# Bulk modulus of a pad filled with thin-shelled microballoons

A polymer matrix of shear modulus $G$ contains gas-filled spherical microballoons of radius $a$ and shell thickness $t$. The balloons, shells included, occupy the volume fraction $p$ of the pad. The bulk modulus $K$ follows from the response of one balloon and the matrix around it to a small change of pressure.

## Premises and conventions

1. **Cell.** The pad is represented by a composite sphere: a balloon of radius $a$ inside a concentric matrix layer of outer radius $b$, with
$$p=\frac{a^3}{b^3}.$$
The pad is assigned the bulk modulus of this cell.
2. **Matrix.** The matrix is isotropic, linearly elastic and incompressible.
3. **Shell.** The shell is isotropic and linearly elastic, with Young's modulus $E_{sh}$ and Poisson ratio $\nu_{sh}$. It is thin, $t\ll a$, and its stiffness is kept to first order in $t/a$. It is bonded to the matrix and stays spherical.
4. **Gas.** The gas is ideal, sealed in and held at constant temperature.
5. **Reference state.** Before loading, the gas, shell and matrix are all under the same uniform pressure $P_g$. All stresses below are increments from this state, and displacements are small.

Tension is positive. The radial displacement is $u(r)$, and a sphere of radius $r$ has the volume strain
$$\frac{\delta V}{V}=\frac{3u(r)}{r}.$$
The balloon strain is $\theta_i=3u(a)/a$ and the cell strain is $\theta=3u(b)/b$. With $\sigma_{rr}$ the radial stress increment, the two stiffnesses are defined by
$$\sigma_{rr}(a)=K_i\theta_i,\qquad \sigma_{rr}(b)=K\theta .$$
An added outside pressure $\delta P$ corresponds to $\sigma_{rr}(b)=-\delta P$, so that $K=-\delta P/\theta$, the usual bulk modulus.

## Step 1: stiffness of the balloon

**Gas.** At constant temperature the product of gas pressure and volume is constant. Differentiation at the reference state gives
$$\delta P_{gas}=-P_g\,\theta_i .$$
The difference between the inner and outer shell radii alters this relation at relative order $t/a$ and is dropped.

**Force balance on the shell.** Cut the balloon through its centre. The matrix pulls one half outward with the force $\pi a^2\sigma_{rr}(a)$, and the gas adds $\pi a^2\,\delta P_{gas}$. The in-plane shell stress $\tau$ acts on the cut area $2\pi a t$ and balances them:
$$\sigma_{rr}(a)+\delta P_{gas}=\frac{2t}{a}\,\tau .$$

**Hooke's law in the shell.** The two in-plane stresses are equal, and so are the two in-plane strains, each being $u(a)/a=\theta_i/3$. With a radial stress $\sigma_r$ in the shell,
$$\frac{\theta_i}{3}=\frac{(1-\nu_{sh})\tau-\nu_{sh}\sigma_r}{E_{sh}} .$$
The term in $\sigma_r$ changes $\tau$ by $\nu_{sh}\sigma_r/(1-\nu_{sh})$. In the force balance this change is multiplied by $2t/a$, so it is a correction of relative order $t/a$ to the surface stresses and is dropped. Hence
$$\tau=\frac{E_{sh}}{1-\nu_{sh}}\,\frac{\theta_i}{3}.$$

**Result.** Inserting $\tau$ and $\delta P_{gas}$ into the force balance gives $\sigma_{rr}(a)=K_i\theta_i$ with
$$K_i=P_g+\frac{2E_{sh}t}{3a(1-\nu_{sh})}.$$
The gas and the shell undergo the same volume strain, so their stiffnesses add.

## Step 2: displacement and stress in the matrix

Incompressibility requires the divergence of the displacement to vanish:
$$\frac{1}{r^2}\frac{d}{dr}\left(r^2u\right)=0\quad\Rightarrow\quad u(r)=\frac{A}{r^2},$$
with a constant $A$. The strains are
$$e_{rr}=\frac{du}{dr}=-\frac{2A}{r^3},\qquad e_{\theta\theta}=e_{\phi\phi}=\frac{u}{r}=\frac{A}{r^3}.$$

In an incompressible elastic solid the stress is $-q$ plus $2G$ times the strain, where the pressure $q$ is fixed by equilibrium. It cancels in the stress difference:
$$\sigma_{rr}-\sigma_{\theta\theta}=2G(e_{rr}-e_{\theta\theta})=-\frac{6GA}{r^3}.$$

Radial equilibrium without body forces then reads
$$\frac{d\sigma_{rr}}{dr}=-\frac{2}{r}\left(\sigma_{rr}-\sigma_{\theta\theta}\right)=\frac{12GA}{r^4}.$$
Integration from $a$ to $b$ gives
$$\sigma_{rr}(b)-\sigma_{rr}(a)=4GA\left(\frac{1}{a^3}-\frac{1}{b^3}\right)=\frac{4GA}{a^3}(1-p).$$

## Step 3: modulus of the cell

The displacement field gives the two volume strains
$$\theta_i=\frac{3A}{a^3},\qquad \theta=\frac{3A}{b^3}=p\,\theta_i .$$
The second relation states that the whole volume change of the cell takes place in the balloon. Replacing $A/a^3$ by $\theta_i/3$ and $\sigma_{rr}(a)$ by $K_i\theta_i$ yields
$$\sigma_{rr}(b)=\left[K_i+\frac{4G}{3}(1-p)\right]\theta_i .$$
By definition the left side is $K\theta=Kp\,\theta_i$. Division by $p\,\theta_i$ gives the result:
$$\boxed{K=\frac{1}{p}\left[K_i+\frac{4G}{3}(1-p)\right],\qquad K_i=P_g+\frac{2E_{sh}t}{3a(1-\nu_{sh})}}$$

## Step 4: check by energy

The same modulus follows from the work stored during loading, without the equilibrium equation. The elastic energy density of the matrix is $G$ times the sum of the squared principal strains:
$$G\left(e_{rr}^2+2e_{\theta\theta}^2\right)=\frac{6GA^2}{r^6}.$$
Integrated over the matrix layer, this is
$$W_m=4\pi\int_a^b\frac{6GA^2}{r^6}\,r^2\,dr=8\pi GA^2\left(\frac{1}{a^3}-\frac{1}{b^3}\right).$$
The work done by the stress increments on the balloon is
$$W_i=\frac12K_i\theta_i^2\,\frac{4\pi a^3}{3}=\frac{6\pi K_iA^2}{a^3},$$
and the work done on the whole cell is, in the same way, $W=6\pi KA^2/b^3$. Setting $W=W_i+W_m$ and multiplying by $b^3/(6\pi A^2)$ gives
$$K=\frac{K_i}{p}+\frac{4G}{3}\left(\frac1p-1\right),$$
which is the boxed result.

## Consequences

**Balloon fraction.** At fixed $K_i$,
$$\frac{\partial K}{\partial p}=-\frac{1}{p^2}\left(K_i+\frac{4G}{3}\right)<0 .$$
Adding balloons of a given kind lowers the bulk modulus. For $p\to1$ the modulus tends to $K_i$, and for $p\to0$ it diverges, as the incompressible matrix requires.

**Balloon size.** The radius enters through $t/a$. If the shell thickness grows in proportion to the radius, $K$ does not depend on balloon size. If the thickness is kept the same, halving the radius doubles the shell part of $K_i$. The reason is the amount of shell material: to first order in $t/a$, its share of the pad volume is
$$\frac{4\pi a^2t}{4\pi b^3/3}=\frac{3pt}{a},$$
which also doubles when $a$ is halved at fixed $p$ and $t$. The resulting rise of the pad modulus is
$$K(a)-K(2a)=\frac{E_{sh}t}{3a(1-\nu_{sh})\,p}.$$

## Numerical illustration

Consider a model pad whose microballoons have a diameter of 20 µm, hence $a=$ 10 µm, and all have the same shell thickness. The assumed parameters are:

| Assumed quantity | Value |
|---|---|
| Shell thickness $t$ | 0.1 µm |
| Shell Young's modulus $E_{sh}$ | 3 GPa |
| Shell Poisson ratio $\nu_{sh}$ | 0.35 |
| Gas pressure $P_g$ | 100 kPa |
| Matrix shear modulus $G$ | 50 MPa |
| Balloon volume fraction $p$ | 0.3 |

The thickness ratio is $t/a=$ 0.0100. The shell contributes
$$\frac{2E_{sh}t}{3a(1-\nu_{sh})}=30.8\ \text{MPa}$$
to the balloon stiffness. The gas contributes 0.100 MPa, less than one hundredth of the shell part. Together they give $K_i=$ 30.9 MPa.

The matrix term is $4G(1-p)/3=$ 46.7 MPa. The bulk modulus of the model pad is therefore
$$K=\frac{K_i+4G(1-p)/3}{p}=258\ \text{MPa}.$$

Balloons of twice the diameter, 40 µm, with the same shell thickness and the same volume fraction would give 207 MPa. In this model the smaller balloons thus raise the bulk modulus by 24.8 percent, entirely through the stiffness of their shells.

The bulk modulus $K$ of the model pad is plotted against the balloon diameter for three balloon fractions $p$, with the shell thickness held at 0.1 µm and the other parameters as in the table. Each curve falls as the balloons become larger, steeply at small diameters and then ever more slowly as the shell contribution fades. At every diameter shown, a larger balloon fraction gives a softer pad.

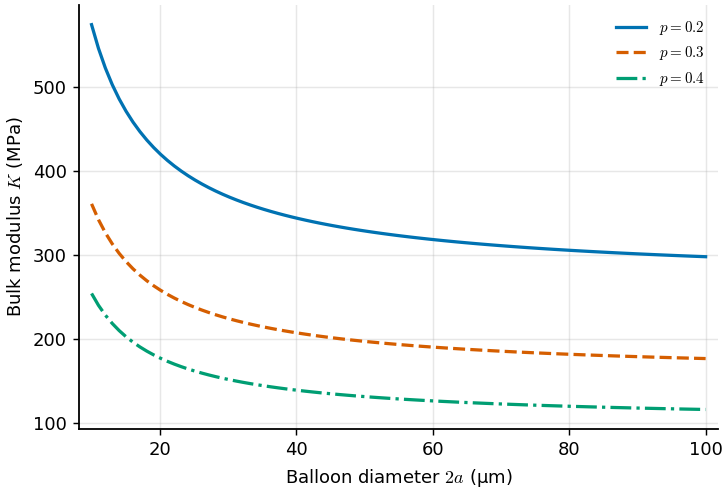

